Dear colleague,

A liquid droplet that leaves the cathode at temperature T₀ and loses heat by radiation to cold surroundings obeys

    1/T³ − 1/T₀³ = 9εσt/(ρca).    (1)

Setting T equal to the melting temperature Tm gives the time the droplet needs to cool to its melting point. Comparing that time with the flight time tells you whether it gets there before it lands. Below I derive (1) twice, list what each derivation assumes, and then apply the law to a droplet of the size you collect from your titanium arc.

CONVENTIONS

T is the absolute temperature of the droplet, taken as uniform, and t is the time since departure. The droplet is a sphere of radius a, density ρ and specific heat c per unit mass. The speed of light is written c₀ to keep it apart from c. σ is the Stefan–Boltzmann constant.

The emissivity ε belongs to the droplet itself: it is the power radiated in all directions divided by 4πa²σT⁴. Defined in this way, ε already contains any influence of the droplet's size on its emission. "Cold surroundings" means that the radiation arriving from the walls is set to zero. I abbreviate

    Γ = 9εσ/(ρca),

so that (1) reads 1/T³ = 1/T₀³ + Γt.

FIRST DERIVATION: HEAT BALANCE AND SEPARATION OF VARIABLES

The heat capacity of the whole droplet is its mass times its specific heat:

    C = (4π/3)a³ρc.

The Stefan–Boltzmann law, with the emissivity defined above, gives the radiated power:

    P = 4πa²εσT⁴.

No other heat enters or leaves, so the heat content falls at the rate P:

    C dT/dt = −P.

Inserting both expressions and dividing by (4π/3)a³ρc gives

    dT/dt = −3εσT⁴/(ρca).    (2)

The factor 3/a is the surface-to-volume ratio of a sphere. Since T is positive, both sides may be divided by T⁴, which separates the variables:

    T⁻⁴ dT = −[3εσ/(ρca)] dt.

The left side is integrated from T₀ to T and the right side from 0 to t. An antiderivative of T⁻⁴ is −T⁻³/3, hence

    −(1/3)(1/T³ − 1/T₀³) = −3εσt/(ρca).

Multiplication by −3 gives (1). The 9 is therefore a product of two threes, one from the geometry of the sphere and one from the integration of T⁻⁴. Solved for the temperature, the law is

    T(t) = T₀/(1 + ΓT₀³t)^(1/3).    (3)

SECOND DERIVATION: PHOTONS, SIMILARITY AND INTERRUPTED FLIGHTS

This route does not start from the Stefan–Boltzmann law, and it separates no differential equation. It obtains the power from the absorption of thermal photons. It then finds the form of the cooling curve from two properties: cooling curves from different starts are scaled copies of each other, and a flight may be divided into two shorter flights.

Step 1: the radiated power. Place the droplet in a cavity filled with equilibrium radiation at the droplet's own temperature T. Counting both polarisations, the cavity has ω²/(π²c₀³) modes per unit volume and unit angular frequency. Each holds the mean thermal energy ħω/(exp(ħω/kBT) − 1), with the zero-point energy left out. With x = ħω/(kBT), the energy density is

    u = [(kBT)⁴/(π²ħ³c₀³)] ∫₀^∞ x³/(eˣ − 1) dx.

The integral equals π⁴/15, so

    u = π²(kBT)⁴/(15ħ³c₀³).

Let the droplet absorb with the cross-section επa² at every frequency, stimulated emission being counted as negative absorption. Radiation travelling within a solid angle dΩ carries the energy current c₀u dΩ/(4π) per unit area normal to its direction. A sphere offers the same cross-section to every direction. The sum over directions gives the absorbed power επa²c₀u.

In equilibrium the droplet emits as much as it absorbs. Its spontaneous emission depends on its own temperature, so it keeps this value when the cavity radiation is removed. The power radiated into cold surroundings is therefore

    P = bT⁴, with b = επa² π²kB⁴/(15ħ³c₀²).    (4)

Step 2: similarity. Over any time t, the heat lost equals the energy radiated:

    C[T₀ − T(t)] = ∫₀ᵗ bT(t′)⁴ dt′.    (5)

Take a curve T(t) that satisfies (5), choose a positive number λ, and form the new curve

    T*(t) = λT(λ³t).

It starts at λT₀. Its heat loss up to time t is λ times the loss of the old curve up to λ³t, that is,

    λ ∫₀^(λ³t) bT(s)⁴ ds.

With s = λ³t′ this becomes

    λ⁴ ∫₀ᵗ bT(λ³t′)⁴ dt′ = ∫₀ᵗ bT*(t′)⁴ dt′.

So T* satisfies (5) as well. The power is a smooth function of T, so by the Picard–Lindelöf theorem each starting temperature has one cooling curve. The curve from λT₀ is thus the curve from T₀ with temperatures multiplied by λ and times divided by λ³.

Now describe the droplet by y = 1/T³ in place of T. Under the scaling, y and t are both divided by λ³, so y/y₀ can depend on time through t/y₀ alone:

    y(t) = y₀ g(t/y₀), with g(0) = 1.    (6)

The function g is the same for every starting temperature.

Step 3: the interrupted flight. Let the droplet fly for a time t and arrive at y₁ = y₀ g(t/y₀). Treat this moment as a new start and let it fly for a further time s. The result has to agree with one flight of duration t + s:

    y₀ g((t + s)/y₀) = y₁ g(s/y₁).

Differentiate both sides with respect to s and then set s = 0. On the left the factor y₀ cancels against the inner derivative 1/y₀. On the right y₁ cancels in the same way. What remains is

    g′(t/y₀) = g′(0).

The slope of g is the same at every argument, so g is a straight line. With g(0) = 1 and the slope called β, equation (6) becomes

    y(t) = y₀ + βt.

The inverse cube of the temperature grows linearly in time.

Step 4: the slope. For a short time, (5) gives a temperature drop δ = bT₀⁴t/C to first order in t. To the same order,

    1/(T₀ − δ)³ = 1/T₀³ + 3δ/T₀⁴ = 1/T₀³ + 3bt/C.

Hence β = 3b/C. The constants in (4) combine into σ = π²kB⁴/(60ħ³c₀²), which turns b into 4πa²εσ. Therefore

    β = 3 · 4πa²εσ/[(4π/3)a³ρc] = 9εσ/(ρca) = Γ,

and (1) follows.

WHAT EACH ROUTE ASSUMES

Both routes use conservation of energy and the following premises: the temperature is uniform inside the droplet; a, ρ, c and ε stay constant during the cooling; the droplet loses no mass and exchanges no heat with plasma or gas; no radiation arrives from outside; and no latent heat is released before Tm is reached.

The first route also takes the Stefan–Boltzmann law as given. It needs no scaling property. If c and ε depend on temperature, with ρ and a still constant, equation (2) remains separable and gives

    t = (ρa/3σ) ∫ c(T′)/[ε(T′)T′⁴] dT′, from T to T₀.    (7)

You can evaluate this integral numerically if c and the droplet's own ε are known as functions of temperature.

The second route takes as given the Planck energy of the field modes, the balance of emission and absorption in equilibrium, and an absorption cross-section independent of frequency. It further needs a heat content and a power that are pure powers of T. A wall at a fixed temperature breaks this condition, because the net power is then no longer multiplied by λ⁴ when T is multiplied by λ.

In return, the scaling argument covers a family of cases at once. Let c vary as Tᵐ and ε as Tⁿ, and let p = 3 + n − m be different from zero. A factor λ in temperature then multiplies the heat content by λ^(m+1) and the power by λ^(4+n), so times are divided by λᵖ. Step 3 goes through with y = 1/Tᵖ, and 1/Tᵖ is linear in time. For constant c and an emissivity ε = ε₀T/T₀, this means

    1/T⁴ − 1/T₀⁴ = 12ε₀σt/(ρcaT₀).    (8)

The coefficient follows from dT/dt = −3ε₀σT⁵/(ρcaT₀), because the derivative of 1/T⁴ is −4T⁻⁵ dT/dt.

A MODEL DROPLET FOR YOUR ARC

I use a model metal droplet of diameter 1000 nm, so a = 500 nm. Its material parameters are assumed round values, and the results belong to this model rather than to titanium:

    density ρ = 4000 kg/m³ (assumed)
    specific heat c = 800 J/(kg K) (assumed)
    emissivity ε = 0.3 (assumed)
    melting temperature Tm = 1900 K (assumed)
    starting temperature T₀ = 2500 K (assumed)

The flight path is 0.2 m at a constant speed of 100 m/s, which gives a flight time tf = 2 ms.

From (1), the time to reach the melting point is

    tm = (1/Tm³ − 1/T₀³)/Γ = 0.855 ms.

This is shorter than the flight time, so the model droplet reaches its melting point in flight. By (2), it cools at 1250 K/ms at the start and at 416 K/ms on reaching Tm. The T⁴ in the power makes the last kelvins above the melting point the slowest ones.

Three thresholds follow from tm, each with the other parameters held fixed. Because tm is proportional to a, the largest droplet that reaches Tm before landing has a diameter of 2340 nm. Because tm is inversely proportional to ε, the smallest sufficient emissivity is 0.128. The highest sufficient speed is 234 m/s.

The starting temperature may be the number you know least well. Equation (1) bounds its influence. Since 1/T₀³ is positive,

    tm < 1/(ΓTm³) = 1.52 ms

for every starting temperature. This bound is itself shorter than the flight time. Within the premises of (1), the model droplet therefore reaches Tm before landing however hot it starts.

The assumption of constant emissivity can be tested with (8). If ε is proportional to T and equals the assumed value at T₀, the droplet radiates less on its way down and needs 1.00 ms to reach Tm. Starting at 2500 K, the droplet still reaches Tm before landing.

FROM THE MELTING POINT TO A SOLID PARTICLE

Reaching Tm is not yet freezing: the latent heat has to be radiated as well. Let the droplet freeze at Tm without undercooling, with a, ρ and ε unchanged, and let L be the latent heat per unit mass. During freezing the temperature, and with it the power, is constant. The duration is the latent heat divided by the power:

    tL = (4π/3)a³ρL/(4πa²εσTm⁴) = ρLa/(3εσTm⁴).    (9)

With an assumed L = 300000 J/kg this gives 0.902 ms. Dividing (9) by tm gives

    tL/tm = 3L/{cTm[1 − (Tm/T₀)³]}.

Radius, density and emissivity have cancelled. For the model droplet the ratio is 1.06, so freezing takes longer than cooling to the melting point.

Freezing is complete after tm + tL = 1.76 ms, still within the flight time. The model droplet lands as a solid. The largest diameter for which this holds is 1140 nm, because both times are proportional to a.

After freezing, (1) applies again with Tm as the starting temperature and with the time counted from the end of freezing. I keep ρ, c and ε at their liquid values for this stage. For four diameters the model gives:

    500 nm: reaches Tm at 0.427 ms, frozen at 0.878 ms, lands solid at 1410 K
    1000 nm: reaches Tm at 0.855 ms, frozen at 1.76 ms, lands solid at 1810 K
    2000 nm: reaches Tm at 1.71 ms, lands at Tm with a fraction 0.16 of its mass frozen
    3000 nm: lands liquid at 1990 K

The frozen fraction in the third line is (tf − tm)/tL, with both times taken for that diameter, because the latent heat leaves at a constant rate.

The temperatures of droplets with diameters of 500 nm, 1000 nm, 2000 nm and 3000 nm are compared from departure to landing at 2 ms, all starting at 2500 K and with the other model parameters held fixed. The two smaller droplets pass through the whole freezing plateau at Tm and cool further as solids. The 2000 nm droplet lands while still on the plateau, and the largest lands before reaching it.

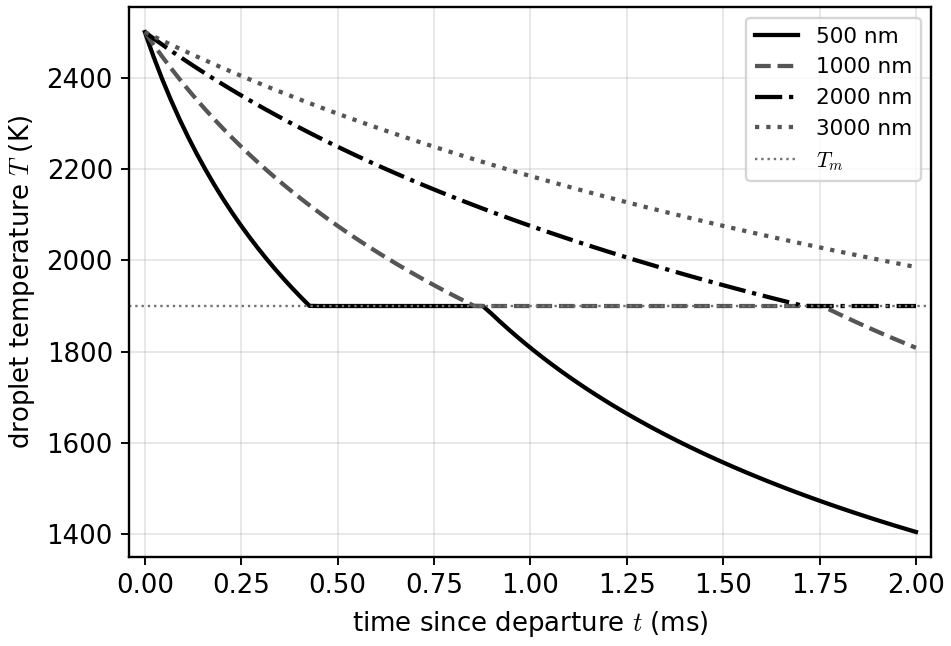

TWO PREMISES PUT TO THE TEST

Uniform temperature. Consider a temperature profile in which all shells cool at the same rate. The heat leaving a concentric sphere of radius r is then proportional to r³ and its area to r², so the flux at r is qr/a, where q = εσT⁴ is the flux at the surface. With thermal conductivity κ, Fourier's law reads

    −κ dT/dr = qr/a.

Integration from the centre to the surface gives the temperature difference

    ΔT = qa/(2κ).

For an assumed κ = 20 W/(m K) and the flux at T₀, ΔT is 0.0083 K. The droplet cools through 600 K on its way to Tm, so this profile is uniform to better than one part in a thousand of that interval.

Cold surroundings. Let the walls fill the chamber with equilibrium radiation at Tw = 300 K, absorbed with the same ε. The net power is then proportional to T⁴ − Tw⁴, and the time to reach Tm becomes

    tw = [ρca/(3εσ)] ∫ dT/(T⁴ − Tw⁴), from Tm to T₀.

Throughout this interval T is at least Tm, so T⁴ − Tw⁴ is at least T⁴[1 − (Tw/Tm)⁴]. It is also smaller than T⁴. Together these give

    tm < tw ≤ tm/[1 − (Tw/Tm)⁴].

The upper bound exceeds tm by 0.062 percent, and the integral itself by 0.041 percent. Warm walls at this temperature leave the model's verdict unchanged.

To apply the test to your own droplets, insert their measured ρ, c, ε and Tm into (1), or use (7) if c and ε vary with temperature. Within the premises of the formula used, the droplet lands liquid if tm exceeds the flight time. If it also freezes at Tm without undercooling, with a, ρ and ε unchanged during freezing, it lands solid when tm + tL is shorter than the flight time, and at Tm, partly frozen, when the flight time lies between tm and tm + tL.